Exact particle flux in a spherical-cap cavity

A cavity wall receives atoms from the gas and atoms re-emitted by the rest of the wall. The second contribution normally turns the flux into the solution of an integral equation. On a spherical wall that equation can be solved in a few lines. Cover the text below each "Predict" until you have an answer.

1. Premises and conventions

Geometry. Take a sphere of radius R and cut it with a horizontal plane. The part of the sphere below the plane is the cavity wall W. The part above, the missing cap, is an imaginary surface. The plane region inside the cut is the opening, and the solid outside the cavity lies nowhere above this plane. Define

f = (area of the missing cap) / (4πR²), with 0 < f < 1.

The wall area is then A_W = 4πR²(1 − f). Note that f refers to the curved missing cap, not to the flat opening.

Transport. Atoms fly in straight lines without colliding with each other. The gas above the plane is isotropic and uniform, and it delivers a flux Γ₀ (atoms per area and time) to an open flat surface.

Surface. Each hit consumes the atom with the same probability s, where 0 ≤ s ≤ 1. Otherwise the atom is re-emitted diffusely: the probability per solid angle is cos θ/π, with θ measured from the inward surface normal. The state is steady, the shape is held fixed, and there are no other sources or losses.

The unknown Γ(x) is the incident flux at wall point x. It counts every arrival, including repeated hits by one atom. The consumed flux is sΓ(x).

2. The geometry of one chord

Put the origin at the sphere's centre. Let x and x′ be two different points on the sphere, and let r = |x′ − x|. The chord makes angles θ and θ′ with the inward normals at its two ends.

Predict: how are θ and θ′ related, and how does cos θ depend on r?

The inward normal at x is −x/R, so

cos θ = (−x/R)·(x′ − x)/r = (R² − x·x′)/(R r).

Since r² = 2R² − 2x·x′, the numerator equals r²/2. Hence

cos θ = r/(2R).

Exchanging x and x′ changes nothing on the right, so cos θ′ = r/(2R) as well.

An area element dA′ at x′ fills the solid angle dΩ = cos θ′ dA′/r² as seen from x. Therefore

cos θ dΩ/π = cos θ cos θ′ dA′/(πr²) = dA′/(4πR²).   (1)

The distance has cancelled. Equal areas of the sphere carry equal weight, wherever they lie.

3. Atoms that come directly from the gas

In an isotropic gas the flux per solid angle onto a surface element is I cos θ, with constant I. Integrating over the hemisphere in front of an open flat surface gives Γ₀ = πI, so I = Γ₀/π.

Now look from a wall point x into the cavity. Each inward direction, extended inside the full sphere, meets the sphere at one further point x′. If x′ belongs to W, the line of sight ends on the wall. If x′ belongs to the missing cap, the line passes through the opening and reaches the gas, because no solid lies above the plane.

Predict: does a point near the rim receive more direct flux than the deepest point?

The open directions correspond one to one to points of the missing cap. By (1),

Γ_direct(x) = Γ₀ ∫ cos θ dΩ/π = Γ₀ ∫_cap dA′/(4πR²) = fΓ₀.   (2)

The direct flux is the same at every wall point. A point near the rim sees the opening differently, but the cosine weighting compensates exactly.

4. Atoms that come from the wall

The cavity is the intersection of a ball and a half-space. Both are convex, so their intersection is convex, and every wall point sees every other wall point.

An element dA′ at x′ re-emits (1 − s)Γ(x′) dA′ atoms per time. An element dA at x fills the solid angle cos θ dA/r² as seen from x′. The rate from dA′ to dA is therefore

(1 − s)Γ(x′) dA′ · (cos θ′/π) · (cos θ dA/r²) = (1 − s)Γ(x′) dA′ dA/(4πR²).

Divide by dA, integrate over the wall and add (2):

Γ(x) = fΓ₀ + [(1 − s)/(4πR²)] ∫_W Γ(x′) dA′.   (3)

This is the radiosity equation of the cavity, written for the incident flux.

5. Solving the equation

Predict: what can you say about Γ(x) before evaluating the integral?

The right side of (3) does not contain x. Any integrable solution is therefore uniform. Uniformity is a consequence here, not a trial assumption.

Write Γ for the constant value. The integral becomes ΓA_W = 4πR²(1 − f)Γ, and (3) reduces to

Γ = fΓ₀ + (1 − s)(1 − f)Γ.

Collect the terms in Γ. The factor multiplying it is

1 − (1 − s)(1 − f) = f + s − sf = f + s(1 − f).

It is positive because f > 0, so there is exactly one solution:

Γ/Γ₀ = f / [f + s(1 − f)].   (4)

6. Three checks

Limits. Predict the flux for s = 1 and for s = 0.

For s = 1 nothing is re-emitted, and (4) gives the direct flux fΓ₀. For s = 0 it gives Γ = Γ₀: a wall that consumes nothing receives the flux of the open surface, whatever the value of f.

Counting bounces. By (1), a re-emitted atom hits the wall again with probability 1 − f and escapes with probability f. Each further generation of hits is thus (1 − s)(1 − f) times the previous one:

Γ/Γ₀ = f Σₙ [(1 − s)(1 − f)]ⁿ, n = 0, 1, 2, …

This geometric series has a ratio below 1, and its sum is (4).

Atom balance. The cutting plane lies at height R(1 − 2f) above the centre, since a cap of height h has area 2πRh and here h = 2Rf. The flat opening therefore has area

A_O = π[R² − R²(1 − 2f)²] = 4πR² f(1 − f) = fA_W.

Atoms enter at the rate Γ₀A_O and leave at the rate (1 − s)ΓfA_W. The difference is

fA_W[Γ₀ − (1 − s)Γ] = sΓA_W,

where the last step uses fΓ₀ = [f + s(1 − f)]Γ from (4). What enters and does not leave is consumed by the wall.

7. What a discretised solver should return

Divide the wall into curved panels of areas A_j and take the flux as constant on each panel. Averaging (1) over panel i gives the exchange factors K_ij = A_j/(4πR²), including i = j. The discrete equations are

Γ_i = fΓ₀ + (1 − s) Σ_j K_ij Γ_j.

Predict: how many panels are needed to reproduce (4)?

One is enough. The right side does not depend on i, and each row of K sums to 1 − f, so every panel obtains the value (4). With these exchange factors and exact arithmetic, the discretisation error is zero for any division of the wall. A deviation in a computed solution then points to the exchange factors, the source term or the linear solver.

8. Numerical illustration: F atoms in a hemispherical silicon pit

Consider an isotropically etched pit whose shape at one instant is a hemisphere of radius 500 nm, so f = 0.5. The F atoms have mass 19.0 amu, temperature 300 K and partial pressure 1 Pa. The consumption probability s = 0.1 is an assumed model parameter, so the results below belong to the model.

For an ideal gas with a Maxwell velocity distribution, the number density is p/(k_B T) and the mean one-way flux is

Γ₀ = [p/(k_B T)] √(k_B T/(2πm)) = p/√(2πm k_B T).

This gives Γ₀ = 3.49 × 10¹⁸ cm⁻² s⁻¹.

Predict: is the wall flux closer to fΓ₀ or to Γ₀?

For the hemisphere, (4) simplifies to Γ/Γ₀ = 1/(1 + s) = 0.909. The wall flux is Γ = 3.17 × 10¹⁸ cm⁻² s⁻¹ at every point of the pit, closer to Γ₀ than to fΓ₀. Re-emitted atoms supply the share (1 − s)(1 − f) = 0.450 of all arrivals.

Compared with the direct flux fΓ₀ alone, re-emission raises the wall flux for every f between 0 and 1, and it does so more strongly the smaller s is. The plot shows Γ/Γ₀ from (4) against f, with s held fixed along each curve; the straight line for s = 1 is the direct flux, and the vertical line marks the hemisphere.

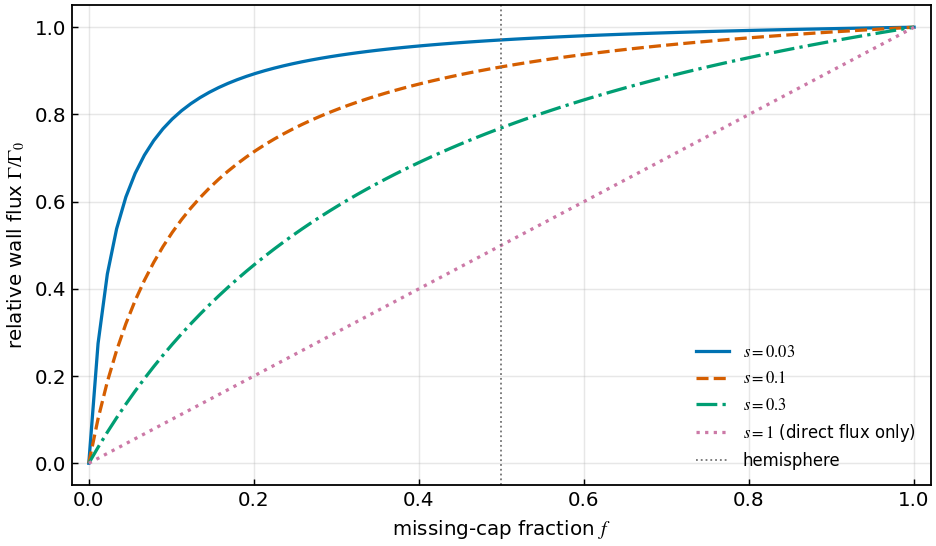

The consumed flux is sΓ = 3.17 × 10¹⁷ cm⁻² s⁻¹. Multiplied by the wall area 2πR², it gives a total consumption of 4.98 × 10⁹ F atoms per second in the pit.